# Melting of a metal line by a current pulse: solution key

## Problem

A model copper line of uniform cross-section carries a rectangular current pulse. The line reaches its melting temperature at time $t_0$ and is fully molten at time $t_1$. The voltage between two taps on the line is read at $t_0$, at $t_1$ and at the midpoint $t_h=(t_0+t_1)/2$. The readings below are made for this exercise and rounded as data are.

| Quantity | Reading | Standard uncertainty |
|---|---|---|
| current $I$ | 0.350 A | 0.002 A |
| length between taps $\ell$ | 20000 nm | 40 nm |
| width $w$ | 2000 nm | 40 nm |
| thickness $d$ | 500 nm | 10 nm |
| start of melting $t_0$ | 40.0 ns | 0.5 ns |
| end of melting $t_1$ | 136.0 ns | 0.5 ns |
| voltage $V_0$ at $t_0$ | 0.714 V | 0.006 V |
| voltage $V_h$ at $t_h$ = 88.0 ns | 1.020 V | 0.006 V |
| voltage $V_1$ at $t_1$ | 1.470 V | 0.006 V |

The errors are independent, and the sampling time $t_h$ carries no error of its own.

**Premises.** The line loses no heat to its surroundings. During melting, solid and liquid are so finely divided that both stay at the melting temperature, and heat released in one phase can melt the other. The resistivities $r_s$ of the solid and $r_l>r_s$ of the liquid are therefore constants. Both phases have the same mass density $\rho$, and the line keeps its shape. The latent heat per mass is $L$, so the latent heat per volume is $h=\rho L$. The voltage between the taps is purely resistive.

Two patterns of melting are proposed:

- **Series:** solid and liquid slices follow one another along the current.
- **Parallel:** solid and liquid filaments run side by side along the current.

**Tasks.**

(a) For each pattern, derive the integral of $J^2\,dt$ that takes the line from the start to the end of melting, and the voltage as a function of time.

(b) Decide between the patterns from the midpoint reading.

(c) Infer $r_s$, $r_l$ and $h$.

(d) Derive their uncertainties.

(e) Find the current at the start of melting above which an exponentially decaying pulse with time constant 150 ns melts the same line completely. Give its uncertainty.

## Solution

### (a) Action and voltage for the two patterns (7 marks)

Let $f$ be the molten volume fraction, $A=wd$ the cross-section and $J=I/A$ the current density averaged over it. Let $r$ be the effective resistivity, defined by $V=J r\ell$. The electrical power per volume is

$$\frac{IV}{A\ell}=J^2 r .$$

At the melting temperature all of this power supplies latent heat:

$$h\,df=J^2 r(f)\,dt .$$

Define the action density $q=\int_{t_0}^{t}J^2\,dt'$. Then $dq=h\,df/r(f)$, and the action density for complete melting is

$$q_m=h\int_0^1\frac{df}{r(f)} .$$

**Series pattern.** The same current density passes through every slice. The field is $r_sJ$ in the solid and $r_lJ$ in the liquid. Averaging the field along the line gives

$$r(f)=(1-f)\,r_s+f\,r_l .$$

The integral is then

$$\boxed{\,q_m=\int_{t_0}^{t_1}J^2\,dt=\rho L\,\frac{\ln(r_l/r_s)}{r_l-r_s}\,}$$

This is the additional action density beyond the start of melting. It holds for any pulse shape, since the current entered the derivation through $dq$ alone.

For the voltage, use $dr=(r_l-r_s)\,df$. The energy balance becomes

$$\frac{dr}{r}=\frac{r_l-r_s}{h}\,dq .$$

Hence $\ln r$ rises linearly with $q$. At constant current $q$ is proportional to the elapsed time. With $s=(t-t_0)/(t_1-t_0)$,

$$V(s)=V_0\left(\frac{V_1}{V_0}\right)^{s}.$$

**Parallel pattern.** All filaments share the same field, so conductivities are averaged:

$$\frac1{r(f)}=\frac{1-f}{r_s}+\frac f{r_l},\qquad q_m^{\rm par}=\frac h2\left(\frac1{r_s}+\frac1{r_l}\right).$$

With $\sigma=1/r$, the energy balance reads $\sigma\,d\sigma=(1/r_l-1/r_s)\,dq/h$. Thus $\sigma^2$ is linear in $q$, and at constant current

$$\frac1{V(s)^2}=\frac{1-s}{V_0^2}+\frac{s}{V_1^2}.$$

*Marks: energy balance 2, series action 2, parallel action 1, the two voltage laws 2.*

### (b) The midpoint reading selects the pattern (5 marks)

At $s=1/2$ the two laws predict

$$V_h^{\rm ser}=\sqrt{V_0V_1},\qquad V_h^{\rm par}=\left[\tfrac12\left(V_0^{-2}+V_1^{-2}\right)\right]^{-1/2}.$$

The series value is 1.024 V and the parallel value is 0.9083 V. The reading is 1.020 V. Neither prediction contains the dimensions of the line, the current or the latent heat.

The voltage $V$ between the taps is plotted against the time $t$ during melting for both patterns, at constant current and with the end points fixed by the readings $V_0$ = 0.714 V at $t_0$ = 40.0 ns and $V_1$ = 1.470 V at $t_1$ = 136.0 ns. Between these shared end points the parallel curve runs below the series curve, and the midpoint reading lies close to the series curve.

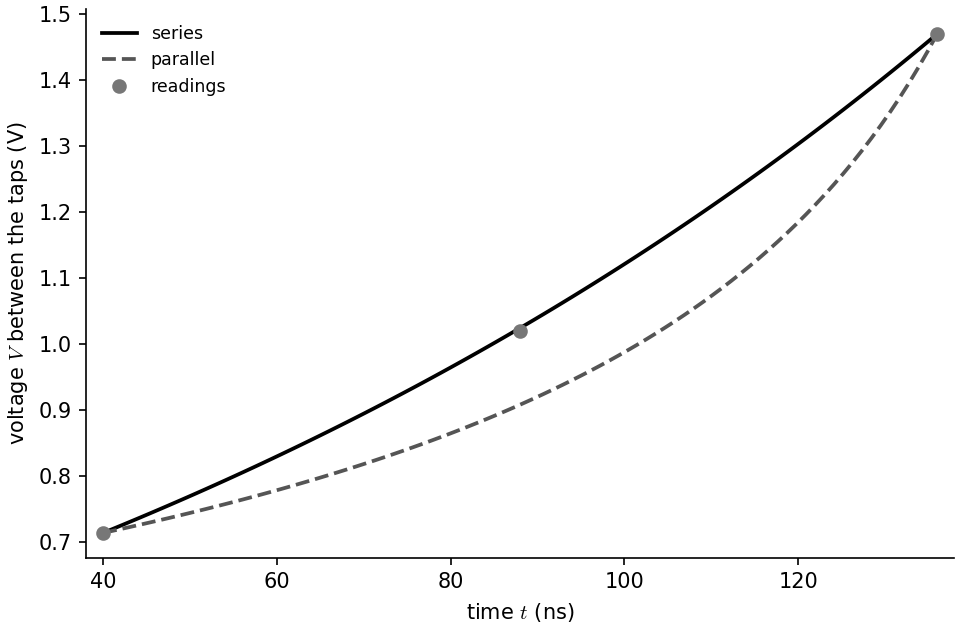

A decision needs the uncertainty of the difference between reading and prediction. Write $u_0=\sigma_V/V_0$, $u_h=\sigma_V/V_h$ and $u_1=\sigma_V/V_1$ for the relative voltage uncertainties. Here $\sigma_V$ is the uncertainty of one voltage reading. Let $T=t_1-t_0$, and let $\sigma_t$ be the uncertainty of each of the instants $t_0$ and $t_1$.

Errors of these instants shift the value of $s$ that belongs to the fixed sampling time. Differentiating $s=(t_h-t_0)/(t_1-t_0)$ at the midpoint gives

$$\delta s=-\frac{\delta t_0+\delta t_1}{2T},\qquad u_s=\frac{\sigma_t}{\sqrt2\,T}.$$

To first order in the errors, the difference $D=\ln(V_h/V_h^{\rm pred})$ has the variance

$$u_D^2=u_h^2+c_0^2u_0^2+c_1^2u_1^2+c_s^2u_s^2 .$$

The coefficients are the derivatives of $\ln V_h^{\rm pred}$ with respect to $\ln V_0$, $\ln V_1$ and $s$. With $x=V_1/V_0$ they are:

| Pattern | $c_0$ | $c_1$ | $c_s$ |
|---|---|---|---|
| series | $1/2$ | $1/2$ | $\ln x$ |
| parallel | $x^2/(1+x^2)$ | $1/(1+x^2)$ | $(x^2-1)/(x^2+1)$ |

The series prediction differs from the reading by 0.55 standard uncertainties. The parallel prediction differs by 12.5. The readings agree with the series pattern within one standard uncertainty and reject the parallel pattern by more than ten.

At the midpoint the series pattern has $r=\sqrt{r_sr_l}$. Solving $r(f)=\sqrt{r_sr_l}$ gives the molten fraction

$$f_h=\frac{\sqrt{r_sr_l}-r_s}{r_l-r_s}=\frac1{1+\sqrt x},$$

which is 0.41 here. Less than half of the line is molten after half of the melting time, because the power rises with the molten fraction.

*Marks: predictions 2, uncertainty of the difference 2, decision 1.*

### (c) Inferred parameters (4 marks)

At $t_0$ the line is solid, and at $t_1$ it is liquid. Ohm's law gives

$$r_s=\frac{V_0A}{I\ell},\qquad r_l=\frac{V_1A}{I\ell}.$$

Solving the boxed result for $h$, with $q_m=(I/A)^2T$, gives

$$h=\rho L=\frac{I^2T}{A^2}\,\frac{r_l-r_s}{\ln(r_l/r_s)}
=\frac{IT}{A\ell}\,\frac{V_1-V_0}{\ln(V_1/V_0)} .$$

The last fraction is the logarithmic mean of the two voltages. It equals the time average of the exponential voltage, so the formula states that the electrical energy received during melting is the latent heat of the line.

The melting time is $T$ = 96 ns, and the results are:

- $r_s$ = 102 nΩ m
- $r_l$ = 210 nΩ m
- $h=\rho L$ = 1.76 kJ/cm³

The equations contain $\rho$ and $L$ through their product alone, so these readings do not separate them. The three values are parameters of the model line.

Had the parallel pattern been used, the energy received would have been computed from the harmonic mean $2V_0V_1/(V_0+V_1)$. The inferred $h$ would then be lower by 8.2 percent. This shift is larger than the relative uncertainty of $h$ found in (d), so the decision in (b) matters for the result.

*Marks: resistivities 1, formula for $h$ 2, values 1.*

### (d) How the reading errors carry through (6 marks)

All uncertainties are propagated to first order. The relative uncertainties of current and length are $u_I$ and $u_\ell$. For the cross-section and the melting time,

$$u_A^2=u_w^2+u_d^2,\qquad u_T=\frac{\sqrt2\,\sigma_t}{T}.$$

The factor $\sqrt2$ arises because $T$ is the difference of two independently read instants.

The logarithmic mean needs care, since $V_0$ and $V_1$ appear in both its numerator and its denominator. Taking the logarithm of $(V_1-V_0)/\ln(V_1/V_0)$ and differentiating gives

$$a_0=\frac{\partial\ln h}{\partial\ln V_0}=\frac1{\ln x}-\frac1{x-1},\qquad
a_1=\frac{\partial\ln h}{\partial\ln V_1}=\frac{x}{x-1}-\frac1{\ln x}.$$

Their sum is 1, as it must be for a mean that doubles when both voltages double. Here $a_0$ = 0.440 and $a_1$ = 0.560.

The relative change of each parameter is the sum of the relative changes of the readings, weighted as follows:

| Parameter | $I$ | $T$ | $\ell$ | $A$ | $V_0$ | $V_1$ |
|---|---|---|---|---|---|---|
| $h$ | $1$ | $1$ | $-1$ | $-1$ | $a_0$ | $a_1$ |
| $r_s$ | $-1$ | $0$ | $-1$ | $1$ | $1$ | $0$ |
| $r_l$ | $-1$ | $0$ | $-1$ | $1$ | $0$ | $1$ |

Squaring the weights and adding the independent contributions gives

$$\left(\frac{\sigma_h}{h}\right)^2=u_I^2+u_T^2+u_\ell^2+u_A^2+a_0^2u_0^2+a_1^2u_1^2,$$

$$\left(\frac{\sigma_{r_s}}{r_s}\right)^2=u_I^2+u_\ell^2+u_A^2+u_0^2,\qquad
\left(\frac{\sigma_{r_l}}{r_l}\right)^2=u_I^2+u_\ell^2+u_A^2+u_1^2 .$$

The standard uncertainties are:

- 3.1 nΩ m for $r_s$
- 6.1 nΩ m for $r_l$
- 0.053 kJ/cm³ for $h$, or 3.0 percent

The cross-section supplies 88 percent of the variance of $h$. Halving the uncertainties of width and thickness therefore reduces this uncertainty more than halving those of all the other readings together.

The three errors are correlated. An overestimated cross-section raises both resistivities and lowers $h$. Multiplying the weights of $h$ and $r_s$ column by column gives their relative covariance:

$$\frac{\operatorname{cov}(h,r_s)}{h\,r_s}=-u_I^2+u_\ell^2-u_A^2+a_0u_0^2 .$$

The corresponding correlation coefficient is −0.88. In the ratio $r_l/r_s=V_1/V_0$ the dimensions and the current cancel. This ratio is 2.06 with a standard uncertainty of 0.019.

*Marks: weights $a_0$ and $a_1$ 2, variances 2, values 1, correlation 1.*

### (e) A decaying pulse on the same line (5 marks)

Since $J=I/A$, the current action for complete melting of this line is

$$S=\int I^2\,dt=A^2q_m=A^2h\,\frac{\ln(r_l/r_s)}{r_l-r_s}.$$

Insertion of the formulas from (c) reduces this to $S=I^2T$, with $I$ and $T$ taken from the rectangular pulse. Its value is 11.8 A² ns.

Let the new pulse have the current $I_m e^{-t/\tau}$, with $t$ counted from the start of melting. The action it can still deliver is

$$\int_0^\infty I_m^2e^{-2t/\tau}\,dt=\frac{I_m^2\tau}{2}.$$

Melting is completed in a finite time if this exceeds $S$. The limiting current is therefore

$$I_m^*=\sqrt{\frac{2S}{\tau}}=I\sqrt{\frac{2T}{\tau}},$$

which is 0.396 A. At equality, complete melting is approached as $t\to\infty$.

**Uncertainty.** From $S=I^2T$,

$$\frac{\sigma_S}{S}=\sqrt{4u_I^2+u_T^2},\qquad \frac{\sigma_{I_m^*}}{I_m^*}=\frac12\,\frac{\sigma_S}{S},$$

where $\tau$ is taken as free of error. The relative uncertainty of $S$ is 1.4 percent, and the standard uncertainty of $I_m^*$ is 0.0027 A.

The same result follows from the parameters if their covariances are kept. To first order,

$$\frac{\delta S}{S}=2\frac{\delta A}{A}+\frac{\delta h}{h}-a_0\frac{\delta r_s}{r_s}-a_1\frac{\delta r_l}{r_l}.$$

Insert the weights from (d) and use $a_0+a_1=1$. The terms in $A$, $\ell$, $V_0$ and $V_1$ cancel, and $2\,\delta I/I+\delta T/T$ remains.

An answer that treats $A$, $h$, $r_s$ and $r_l$ as independent obtains 6.7 percent for the uncertainty of $S$, which is more than four times the correct value. Such an answer loses the mark for the uncertainty.

For a line of different cross-section, the quantity to transfer is $q_m=S/A^2$. It is 1.18 × 10⁸ A² s/cm⁴, with the relative uncertainty

$$\frac{\sigma_{q_m}}{q_m}=\sqrt{4u_I^2+u_T^2+4u_A^2},$$

or 5.8 percent. The error of the measured cross-section, which cancels for the same line, enters here with weight 2.

*Marks: action $S$ 1, limiting current 2, uncertainty 1, transfer to another cross-section 1.*